## Delay of an inverter driven by a slow ramp: limits and scaling

### Model and conventions

The input of an inverter rises linearly from 0 to $V_{DD}$ during the ramp time $t_T$ and then stays at $V_{DD}$. Time starts with the ramp. The output starts at $V_{DD}$ and drives a constant capacitance $C$ to ground. The delay $t_d$ runs from the moment the input passes $V_{DD}/2$ to the moment the output passes $V_{DD}/2$; it is negative if the output passes first.

The pull-down transistor has threshold $V_T=v_TV_{DD}$ with $0<v_T<1$. It carries no current below threshold. Above threshold it is taken to remain saturated until the output reaches $V_{DD}/2$, with the alpha-power current

$$I=I_{D0}\left(\frac{V_{in}-V_T}{V_{DD}-V_T}\right)^{\alpha},\qquad \alpha>0 .$$

Thus $I_{D0}$ is the saturation current at full input voltage. The opposing current of the pull-up transistor and the capacitive coupling from input to output are neglected. The consequence of neglecting the opposing current is examined in the last section.

### Dimensional analysis

The quantities $t_d,t_T,C,V_{DD},V_T,I_{D0}$ contain three independent dimensions: time, voltage and current. They therefore form three dimensionless groups, to which the pure number $\alpha$ is added. With the step-input delay

$$\tau=\frac{CV_{DD}}{2I_{D0}},$$

the delay must have the form

$$\frac{t_d}{\tau}=F\!\left(\frac{t_T}{\tau},v_T,\alpha\right).$$

Load and drive current enter through the ratio $C/I_{D0}$. Multiplying $C$ and $t_T$ by the same factor multiplies $t_d$ by that factor.

### The two branches

Let $s=t/t_T$. The charge removed up to a time within the ramp is

$$Q(s)=I_{D0}t_T\int_{v_T}^{s}\left(\frac{u-v_T}{1-v_T}\right)^\alpha du
=\frac{I_{D0}t_T(1-v_T)}{\alpha+1}\left(\frac{s-v_T}{1-v_T}\right)^{\alpha+1}.$$

The output reaches its midpoint when $Q=CV_{DD}/2$. This happens at the end of the ramp, $s=1$, if $t_T$ equals the critical ramp time

$$t_c=\frac{(\alpha+1)CV_{DD}}{2I_{D0}(1-v_T)}=\frac{(\alpha+1)\tau}{1-v_T}.$$

For $t_T\ge t_c$ the crossing lies within the ramp, at

$$s_{50}=v_T+(1-v_T)\left(\frac{t_c}{t_T}\right)^{1/(\alpha+1)}.$$

Since the input midpoint lies at $s=1/2$, the slow-input delay is

$$t_d=t_T\left[v_T-\tfrac12+(1-v_T)\left(\frac{t_c}{t_T}\right)^{1/(\alpha+1)}\right].$$

For $t_T\le t_c$ the charge left at the end of the ramp is removed by the constant current $I_{D0}$. Adding this time to $t_T/2$ gives the fast-input delay

$$t_d=\tau+\kappa t_T,\qquad \kappa=\frac12-\frac{1-v_T}{\alpha+1}.$$

Both branches give $t_d=t_c/2$ at $t_T=t_c$, and both have slope $\kappa$ there. The second derivative jumps. Just above the critical ramp time, expansion of the slow branch gives

$$t_d=\tau+\kappa t_T-\frac{\alpha(1-v_T)}{2(\alpha+1)^2}\,\frac{(t_T-t_c)^2}{t_c}+\dots$$

The crossover is therefore smooth to first order, and the departure from the straight line begins quadratically.

### Short and long ramps

As $t_T\to0$ the delay tends to $\tau$, with the leading correction $\kappa t_T$. This correction is positive if $\alpha>1-2v_T$.

For long ramps the sign of $v_T-1/2$ decides. Take $v_T<1/2$ and write $\delta=1/2-v_T$. The slow branch vanishes at

$$t_0=t_c\left(\frac{1-v_T}{\delta}\right)^{\alpha+1},$$

and it can be rewritten as

$$t_d=\delta\,t_T\left[\left(\frac{t_0}{t_T}\right)^{1/(\alpha+1)}-1\right].$$

Hence $t_d<0$ for $t_T>t_0$. Two regimes follow:

- For $t_c\ll t_T\ll t_0$, a window that opens as $\delta\to0$, the delay grows as $t_T^{\alpha/(\alpha+1)}$. The relative correction is $-(t_T/t_0)^{1/(\alpha+1)}$.
- For $t_T\gg t_0$, the delay tends to $-\delta t_T$. The relative correction is $-(t_0/t_T)^{1/(\alpha+1)}$, so reducing its magnitude to $\varepsilon$ requires $t_T=t_0\varepsilon^{-(\alpha+1)}$.

If also $\alpha>1-2v_T$, the delay first rises and then falls. Setting the derivative of the slow branch to zero gives the maximum

$$t_m=t_0\left(\frac{\alpha}{\alpha+1}\right)^{\alpha+1},\qquad t_d(t_m)=\frac{\delta\,t_m}{\alpha}.$$

The ratio $t_m/t_0$ depends on $\alpha$ alone.

At $v_T=1/2$ the linear term is absent, and $t_d=\tfrac12t_c^{1/(\alpha+1)}t_T^{\alpha/(\alpha+1)}$ on the whole slow branch. For $v_T>1/2$ both terms are positive, and the delay tends to $(v_T-1/2)t_T$.

### Load and drive current

At fixed $t_T$, $v_T$ and $\alpha$, the two branches meet at the load

$$C_*=\frac{2I_{D0}(1-v_T)t_T}{(\alpha+1)V_{DD}}.$$

For $C\ge C_*$ the delay is $\tau+\kappa t_T$. Its leading term is proportional to $C$, and the relative ramp correction $\kappa t_T/\tau$ falls as $1/C$. For $C\le C_*$,

$$t_d=(v_T-\tfrac12)t_T+(1-v_T)t_T\left(\frac{C}{C_*}\right)^{1/(\alpha+1)}.$$

The limit $C\to0$ is the time between the input's threshold and midpoint crossings, counted negative for $v_T<1/2$. The correction has a fractional exponent, so the derivative with respect to load diverges at $C=0$. For $v_T<1/2$ the delay changes sign at $C_0=C_*t_c/t_0$, where the ratio $t_c/t_0$ does not depend on the load.

The current acts inversely. At fixed load, the crossover current is $I_*=I_{D0}t_c/t_T$; a larger current gives the slow branch. For $v_T<1/2$ the delay vanishes at $I_0=I_{D0}t_0/t_T$ and is negative for larger currents.

### Threshold and current exponent

Here $\tau$ and $t_T$ are held fixed. For $t_T>(\alpha+1)\tau$, the crossover in threshold is

$$v_*=1-\frac{(\alpha+1)\tau}{t_T}.$$

Smaller thresholds belong to the slow branch. With $q=[(\alpha+1)\tau/t_T]^{1/(\alpha+1)}<1$, expansion at small threshold gives

$$\frac{t_d}{t_T}=q-\frac12+v_T\left(1-\frac{\alpha q}{\alpha+1}\right)+\dots$$

As $v_T\to1$ the fast branch applies, and $t_d=\tau+t_T/2-(1-v_T)t_T/(\alpha+1)$: the transistor turns on at the end of the ramp.

The zero-delay ramp time is

$$\frac{t_0}{\tau}=\frac{(\alpha+1)(1-v_T)^\alpha}{(1/2-v_T)^{\alpha+1}} .$$

For $v_T\to0$ it becomes $(\alpha+1)2^{\alpha+1}[1+(\alpha+2)v_T+\dots]$. For $\delta\to0$ it becomes $(\alpha+1)2^{-\alpha}\delta^{-(\alpha+1)}[1+2\alpha\delta+\dots]$. The sign change thus moves to infinite ramp time as the threshold approaches half the supply.

The crossover in the exponent is $\alpha_*=(1-v_T)t_T/\tau-1$, provided this is positive. For $\alpha\ge\alpha_*$ the fast branch applies, and $t_d\to\tau+t_T/2$ as $\alpha\to\infty$, with correction $-(1-v_T)t_T/(\alpha+1)$. At small $\alpha$ on the slow branch,

$$t_d=\tau+(v_T-\tfrac12)t_T+\alpha\tau\left[1+\ln\frac{(1-v_T)t_T}{\tau}\right]+\dots$$

The zero-order result describes a switch that delivers its full current from the threshold crossing onward.

### Supply voltage

A change of supply also changes $I_{D0}$. With fixed $V_T$, $C$ and $t_T$, and with $I_{D0}=B(V_{DD}-V_T)^\alpha$ for constant $B$,

$$t_c=\frac{(\alpha+1)CV_{DD}^2}{2B(V_{DD}-V_T)^{\alpha+1}}.$$

For $V_{DD}\gg V_T$ this is $(\alpha+1)CV_{DD}^{1-\alpha}/(2B)$ times $1+(\alpha+1)V_T/V_{DD}+\dots$. As $V_{DD}\to V_T$ from above, it diverges as $(V_{DD}-V_T)^{-(\alpha+1)}$, with relative correction $2(V_{DD}-V_T)/V_T$. The slow branch becomes

$$t_d=t_T\left(\frac{V_T}{V_{DD}}-\frac12\right)+t_T\left[\frac{(\alpha+1)CV_{DD}^{1-\alpha}}{2Bt_T}\right]^{1/(\alpha+1)}.$$

For $\alpha=1$ the second term is independent of the supply.

### A lightly loaded inverter

Consider a model inverter for a 65 nm process at 1.2 V with an input ramp of 300 ps. The assumed parameters are $C=$ 2 fF, $I_{D0}=$ 0.3 mA, $V_T=$ 0.36 V and $\alpha=$ 1.3. They give $v_T=$ 0.300, $\tau=$ 4 ps and $t_c=$ 13.1 ps. The ramp therefore belongs to the slow branch. The table follows the delay of this model through its regimes.

| Ramp | $t_T$ (ps) | $t_d$ (ps) |
|---|---:|---:|
| Fast branch | 5 | 4.98 |
| Critical, $t_c$ | 13.1 | 6.57 |
| Maximum delay, $t_m$ | 63.1 | 9.71 |
| Zero delay, $t_0$ | 234 | 0 |
| Given ramp | 300 | −6.10 |

The given ramp is longer than $t_0$, so its delay is negative. The linear limit $-\delta t_T$ would be −60 ps; the correction cancels most of it. Reducing the relative correction to one tenth would take a ramp of 46.8 ns.

The ramp time $t_T$ is varied in the plot of the model delay, with $V_{DD}=$ 1.2 V, $C=$ 2 fF, $I_{D0}=$ 0.3 mA, $V_T=$ 0.36 V and $\alpha=$ 1.3 held fixed. The delay passes from the fast to the slow branch at $t_c$ without a kink, reaches its maximum at $t_m$ and becomes negative beyond $t_0$.

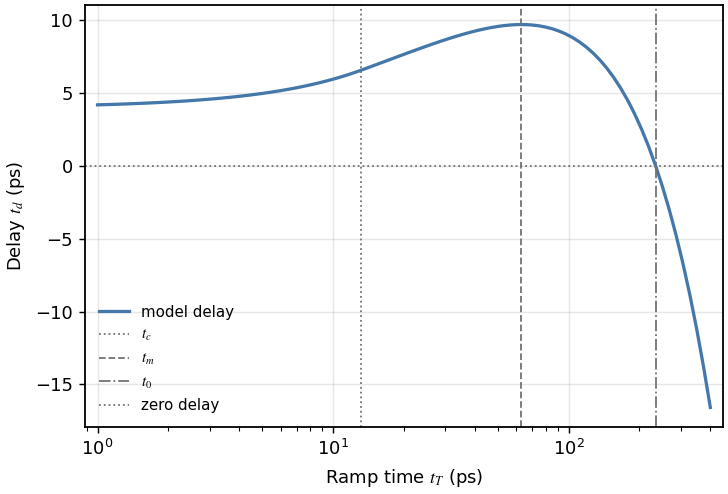

At the given ramp time, the crossovers in the other parameters, each varied as specified above, are:

- load: $C_*=$ 45.7 fF, with zero delay at $C_0=$ 2.56 fF;
- drive current: $I_*=$ 0.0131 mA, with zero delay at $I_0=$ 0.234 mA;
- threshold: $v_*=$ 0.969;
- exponent: $\alpha_*=$ 51.5;
- supply: $V_{DD}=$ 0.452 V, below which the ramp belongs to the fast branch.

### What the opposing current does to the sign

Now restore the opposing current in a symmetric inverter. Both transistors have threshold magnitude $V_T<V_{DD}/2$ and the same current function of gate overdrive and drain-source voltage magnitude. At nonzero drain-source voltage this function increases strictly with overdrive above threshold.

At the output midpoint both drain-source voltages have magnitude $V_{DD}/2$. The overdrives are $(s-v_T)V_{DD}$ for the pull-down and $(1-s-v_T)V_{DD}$ for the pull-up transistor. If $s<1/2$, the pull-up overdrive is positive and the larger of the two. The net current then charges the output, which cannot be falling through its midpoint. A falling output must therefore cross at $s\ge1/2$, and $t_d\ge0$.

In the numerical model, the neglected-current formula places the crossing at $s_{50}=$ 0.480. The pull-down overdrive is then 0.216 V, while a symmetric pull-up transistor would have 0.264 V. The negative delay is thus a consequence of neglecting the opposing current and cannot occur in the symmetric inverter that includes it.